# Magic angular momenta of six electrons: pentagon against hexagon

Six spin-polarized electrons in a round quantum dot can form two simple molecules: one electron at the centre of a pentagon, written (1,5), or an empty hexagon, written (0,6). Antisymmetry allows each molecule its own series of total angular momenta. We derive both series, show that each member is realized, and let the series compete in a model dot. At each **Predict** prompt, stop and answer before reading on.

## 1. Premises and conventions

- The $N$ electrons move in a plane. The confinement is symmetric about the origin, and the interaction depends on the distances between electrons.
- All spins are parallel. The spin state is then symmetric under exchange, so the spatial wavefunction $\Psi(\mathbf r_1,\dots,\mathbf r_N)$ is antisymmetric.
- The Hamiltonian is unchanged by a common rotation of all electrons, so we may choose $\Psi$ as an eigenstate of $L_z=-i\hbar\sum_i\partial/\partial\varphi_i$ with eigenvalue $\hbar L$, where $L$ is an integer. We take $\Psi$ to be continuous, so its value at a single configuration has a meaning.
- Angles are counted counterclockwise. The symbol $n$ denotes the number of electrons on the ring: $n=N$ for an empty ring and $n=N-1$ for a ring with one electron at the centre. We take $n\ge 2$.

"Magic for a given polygon" means here that $L$ permits a nonzero amplitude on that polygon, centred at the origin.

## 2. What a rotation does to the amplitude

Turn every electron by the same angle $\alpha$. Differentiating with respect to $\alpha$ gives

$$\frac{d}{d\alpha}\Psi(\varphi_1+\alpha,\dots,\varphi_N+\alpha)=\sum_i\frac{\partial\Psi}{\partial\varphi_i}=iL\,\Psi .$$

The radii do not change and are not written. Integrating from zero to $\alpha$,

$$\Psi(\text{rotated by }\alpha)=e^{iL\alpha}\,\Psi(\text{original}).\tag{1}$$

**Predict:** for which smallest positive angle does a regular $n$-gon occupy the same set of points again?

The angle is $2\pi/n$. The set of points is restored, but each electron has moved to the next site.

## 3. The same rotation is a permutation

Number the ring sites $\mathbf s_1,\dots,\mathbf s_n$ counterclockwise and put electron $j$ on site $j$. If there is a central electron, it sits at the origin and stays there. After the rotation by $2\pi/n$, the ring electrons have the positions

$$(\mathbf s_2,\mathbf s_3,\dots,\mathbf s_n,\mathbf s_1).$$

This is a cyclic permutation of the original list.

**Predict:** what sign does antisymmetry attach to it?

Move $\mathbf s_1$ from the end of the list to the front by exchanging it with its left neighbour, one step at a time. It passes $n-1$ entries, so $n-1$ exchanges restore the original list. Each exchange contributes a factor $-1$. With $A$ for the amplitude on the original polygon,

$$\Psi(\text{rotated by }2\pi/n)=(-1)^{n-1}A.\tag{2}$$

The central electron takes part in no exchange, so the sign depends on $n$ and not on $N$.

## 4. The selection rule

Equations (1) and (2) describe the same number. Equating them gives

$$\left[e^{2\pi iL/n}-(-1)^{n-1}\right]A=0 .$$

If $A\neq0$, the bracket must vanish. Now write the sign as a phase:

$$(-1)^{n-1}=e^{i\pi(n-1)}=\exp\!\left[\frac{2\pi i}{n}\,\frac{n(n-1)}{2}\right].$$

Two such phases are equal when their integers differ by a multiple of $n$. Therefore

$$L=\frac{n(n-1)}{2}+n\,k',\qquad k'\text{ an integer}.\tag{3}$$

For any other $L$ the bracket is nonzero and $A=0$: the wavefunction has a node on the regular polygon, whatever its radius.

We want to express (3) through the total number $N$. For an empty ring, $n=N$ and the first term is already $N(N-1)/2$. For a centred ring, $N=n+1$ and

$$\frac{N(N-1)}{2}=\frac{(n+1)n}{2}=\frac{n(n-1)}{2}+n .$$

This differs from the first term of (3) by one period. Both molecules therefore obey

$$\boxed{L=\frac{N(N-1)}{2}+n\,k,\qquad n=N\ \text{or}\ N-1}\tag{4}$$

with integer $k$. The reference value is common to both, and the period is the number of electrons on the ring.

**Predict:** what does (4) give for three electrons with $k=0,1,2$?

The triangle has $n=3$ and gives $L=3,6,9$. A line of three, with one electron at the centre, has $n=2$ and gives $L=3,5,7$.

## 5. The lowest band supplies the starting point

So far $k$ may have either sign. We now add a premise: every electron occupies the lowest band of a parabolic dot in a magnetic field, with orbitals

$$u_l\propto z^l e^{-|z|^2/2},\qquad l=0,1,2,\dots,\qquad z=\frac{x+iy}{b}.$$

Here $b$ is a length that Section 6 fixes. Antisymmetry requires different values of $l$ for different electrons, so the smallest total is

$$L_{\min}=0+1+\dots+(N-1)=\frac{N(N-1)}{2}.$$

Hence $k\ge0$ in (4). For six electrons the series begin as follows.

| $k$ | pentagon (1,5) | hexagon (0,6) |
|---|---|---|
| 0 | 15 | 15 |
| 1 | 20 | 21 |
| 2 | 25 | 27 |

A value of $L$ belongs to both series when $L-L_{\min}$ is divisible by both 5 and 6. After the common start, the next shared value is 45.

**Predict:** rule (4) is a necessary condition. Does each listed $L$ really have a state that is nonzero on its polygon?

We can construct one. Let $e_n$ be the sum of all products of $n$ different coordinates chosen from $z_1,\dots,z_N$, and take

$$\Phi_{n,k}=e_n^{\,k}\prod_{i<j}(z_i-z_j)\;e^{-\sum_i|z_i|^2/2}.\tag{5}$$

Check its properties in turn:

1. The product over pairs is antisymmetric and $e_n$ is symmetric, so $\Phi_{n,k}$ is antisymmetric.
2. The factor before the exponential is a polynomial in the $z_i$, so the state lies in the lowest band.
3. The product over pairs has degree $N(N-1)/2$ and $e_n^k$ has degree $nk$. A common rotation multiplies each $z_i$ by $e^{i\alpha}$, so $L=N(N-1)/2+nk$.
4. On the polygon all positions differ, so the product over pairs is nonzero. For an empty ring, $e_n$ is the product of all the coordinates, none of which is zero. For a centred ring, every term of $e_n$ containing the central coordinate vanishes, and the product of the ring coordinates remains. In both cases $e_n\ne0$.

Thus, in the lowest band, a polarized state with nonzero amplitude on the chosen polygon exists for a given $L$ if and only if $L$ follows (4) with $k\ge0$.

**Predict:** what is the amplitude of the pentagon state $\Phi_{5,1}$ on a hexagon?

Its $L$ is 20, which is missing from the hexagon series, so the amplitude must vanish. A direct check agrees. For six nonzero coordinates, $e_5=e_6\sum_i1/z_i$. On a hexagon of scaled radius $\rho$, $1/z_i=z_i^*/\rho^2$, and the six vectors $z_i^*$ add to zero.

## 6. Energy and size in the lowest band

To let the series compete, we need the dependence of the energy on $L$. Let electrons of charge $-e$ and effective mass $m$ move in the confinement $\tfrac12m\omega_0^2r^2$, with a field of magnitude $B$ along $-z$. The vector potential $\mathbf A=\tfrac B2(y,-x)$ describes this field. Expanding $(\mathbf p+e\mathbf A)^2/2m$ gives the one-electron Hamiltonian

$$h=\frac{p^2}{2m}+\frac12m\Omega^2r^2-\frac{\omega_c}{2}L_z,\qquad \omega_c=\frac{eB}{m},\qquad \Omega=\sqrt{\omega_0^2+\frac{\omega_c^2}{4}} .$$

The spin energy is the same for all polarized states considered and is dropped.

Set $b=\sqrt{\hbar/(m\Omega)}$ and $\rho=r/b$. For the radial factor $u=\rho^le^{-\rho^2/2}$,

$$u'=\left(\frac l\rho-\rho\right)u,\qquad u''+\frac{u'}{\rho}-\frac{l^2}{\rho^2}u=(\rho^2-2l-2)u .$$

In units of $\hbar\Omega$, the first two terms of $h$ therefore give

$$-\frac12(\rho^2-2l-2)+\frac12\rho^2=l+1 .$$

The orbital energy is $\hbar\Omega(l+1)-\hbar\omega_cl/2$. Summing over the electrons,

$$E_{\text{one-body}}=N\hbar\Omega+\delta\,L,\qquad \delta=\hbar\left(\Omega-\frac{\omega_c}{2}\right)>0 .\tag{6}$$

**Predict:** does a larger $L$ make the molecule larger or smaller?

The mean square radius of an orbital is

$$\langle r^2\rangle_l=b^2\,\frac{\int_0^\infty\rho^{2l+3}e^{-\rho^2}d\rho}{\int_0^\infty\rho^{2l+1}e^{-\rho^2}d\rho}=(l+1)b^2 .$$

Matrix elements of $r^2$ between different $l$ vanish on integration over the angle. Any many-electron state of the band with total $L$ therefore has

$$\Big\langle\sum_i r_i^2\Big\rangle=(L+N)b^2 .\tag{7}$$

The molecule grows with $L$. The one-body energy favours small $L$, while repulsion favours large $L$.

## 7. A point-charge model of the competition

We now make a model assumption: the interaction energy of a molecular state equals that of point charges on its polygon, with the ring radius $R$ chosen to reproduce (7). The model assigns energies to the magic states of the two series.

A central electron adds nothing to $\sum r_i^2$, so $nR^2=(L+6)b^2$ and

$$R=b\sqrt{\frac{L+6}{n}} .$$

Let $C_n$ be the sum over pairs of $R$ divided by the distance. The hexagon has six pairs at distance $R$, six at $\sqrt3R$ and three at $2R$. The pentagon has five sides, five diagonals and five distances to the centre. Thus

$$C_6=6+\frac{6}{\sqrt3}+\frac32,\qquad C_5=5+\frac{5}{2\sin(\pi/5)}+\frac{5}{2\sin(2\pi/5)} .$$

With relative permittivity $\varepsilon$, and with the common constant $N\hbar\Omega$ left out, the energy is

$$E_n(L)=\delta L+\frac{W K_n}{\sqrt{L+6}},\qquad K_n=\sqrt n\,C_n,\qquad W=\frac{e^2}{4\pi\varepsilon_0\varepsilon b} .\tag{8}$$

Evaluation gives $K_5$ = 26.57 and $K_6$ = 26.86. At equal $L$ the pentagon has the lower energy.

**Predict:** could the hexagon still win at a field for which its own $L$ fits better?

Take a hexagon value $L_h$ with $k\ge1$. It lies between two neighbouring pentagon values $L_1$ and $L_1+5$, or coincides with $L_1$. Write $L_h=L_1+5t$ with $0\le t<1$, and average the two pentagon energies with weights $1-t$ and $t$. The terms linear in $L$ average to $\delta L_h$, so they cancel in the comparison with the hexagon.

For the repulsion, set $x=L+6$. The function $x^{-1/2}$ has second derivative $\tfrac34x^{-5/2}$, which decreases with $x$. The standard bound for linear interpolation over an interval of length 5 says that the average exceeds $x_h^{-1/2}$ by at most $\tfrac{5^2}{8}\cdot\tfrac34x_1^{-5/2}$. The pentagon average is therefore below the hexagon energy if

$$\frac{5^2}{8}\cdot\frac34\,x_1^{-5/2}\,x_h^{1/2}<\frac{K_6}{K_5}-1 .$$

Since $x_h\le x_1+5$, it is sufficient that

$$\frac{5^2}{8}\cdot\frac34\,\frac{1}{x_1^2}\sqrt{1+\frac5{x_1}}<\frac{K_6}{K_5}-1 .\tag{9}$$

The left side falls as $x_1$ grows, so the smallest $x_1$ is the hardest case. It belongs to $L_1$ = 20. There the left side is 0.00379 and the right side is 0.0108, so (9) holds for every hexagon value with $k\ge1$.

At least one of two energies is no higher than their weighted average. Some pentagon state therefore lies below each of these hexagon states. At $k=0$ the two series share the same $L$, and $K_5<K_6$ gives the same order. In this model the pentagon series contains the lowest state for any positive $\delta$ and $W$.

## 8. Numerical illustration: six electrons in a model dot

Consider a model semiconductor dot in a field of 6 T. Its assumed parameters are an effective mass of 0.07 free-electron masses, a relative permittivity of 12 and a confinement energy $\hbar\omega_0$ of 3 meV. The formulas of Sections 6 and 7 give

- $b$ = 13.7 nm,
- $\delta$ = 0.836 meV,
- $W$ = 8.76 meV.

**Predict:** which of the first three members of each series has the lowest energy? Equation (8) gives the following table.

| $k$ | $L$, pentagon | $E_5$ (meV) | $L$, hexagon | $E_6$ (meV) |
|---|---|---|---|---|
| 0 | 15 | 63.32 | 15 | 63.87 |
| 1 | 20 | 62.36 | 21 | 62.83 |
| 2 | 25 | 62.70 | 27 | 63.53 |

In each series the middle entry is lower than both its neighbours. Because $E_n(L)$ is convex in $L$, that entry is the minimum of the whole series.

The pentagon and hexagon energies from (8) are compared as functions of $L$, for the same dot at 6 T; the curves treat $L$ as continuous, and the points mark the allowed values in the table. The hexagon state with $L$ = 21 sits almost at the bottom of its curve, yet the pentagon states with $L$ = 20 and 25 both lie below it.

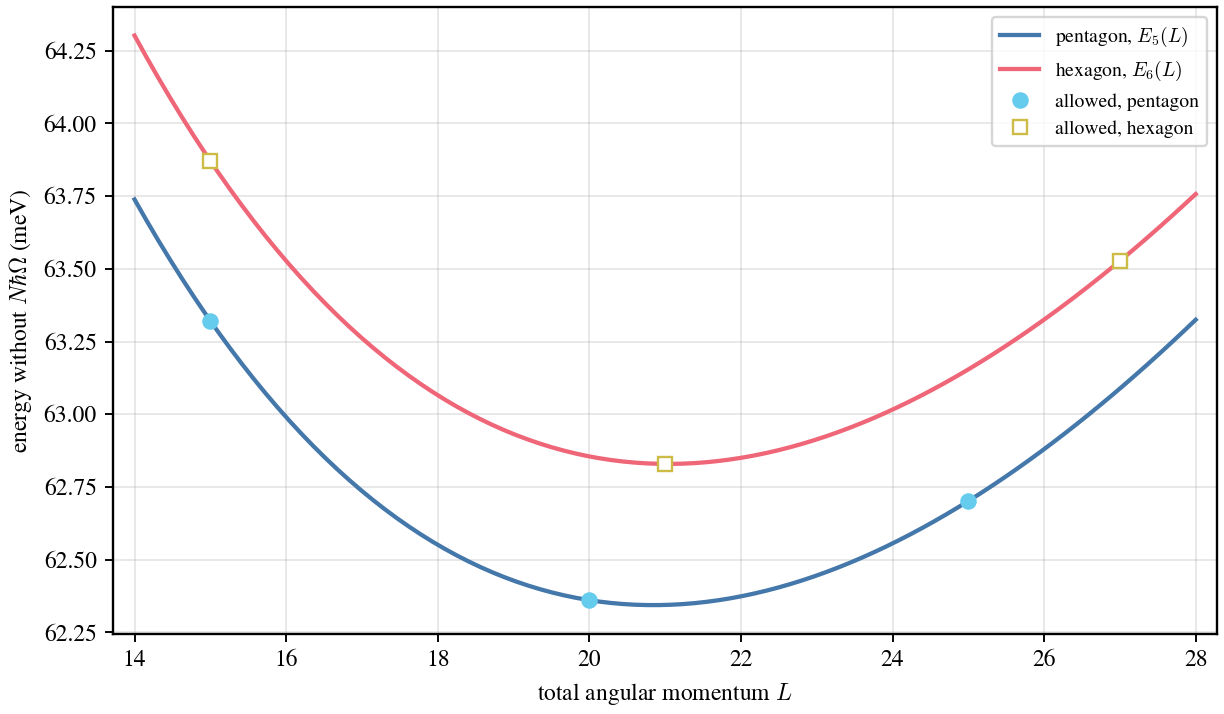

The model dot therefore selects the centred pentagon with $L$ = 20 and a ring radius of 31.2 nm. The best hexagon state, with $L$ = 21, lies 0.47 meV higher. Antisymmetry fixes the two lists of candidates, and the energy balance selects the winner from them.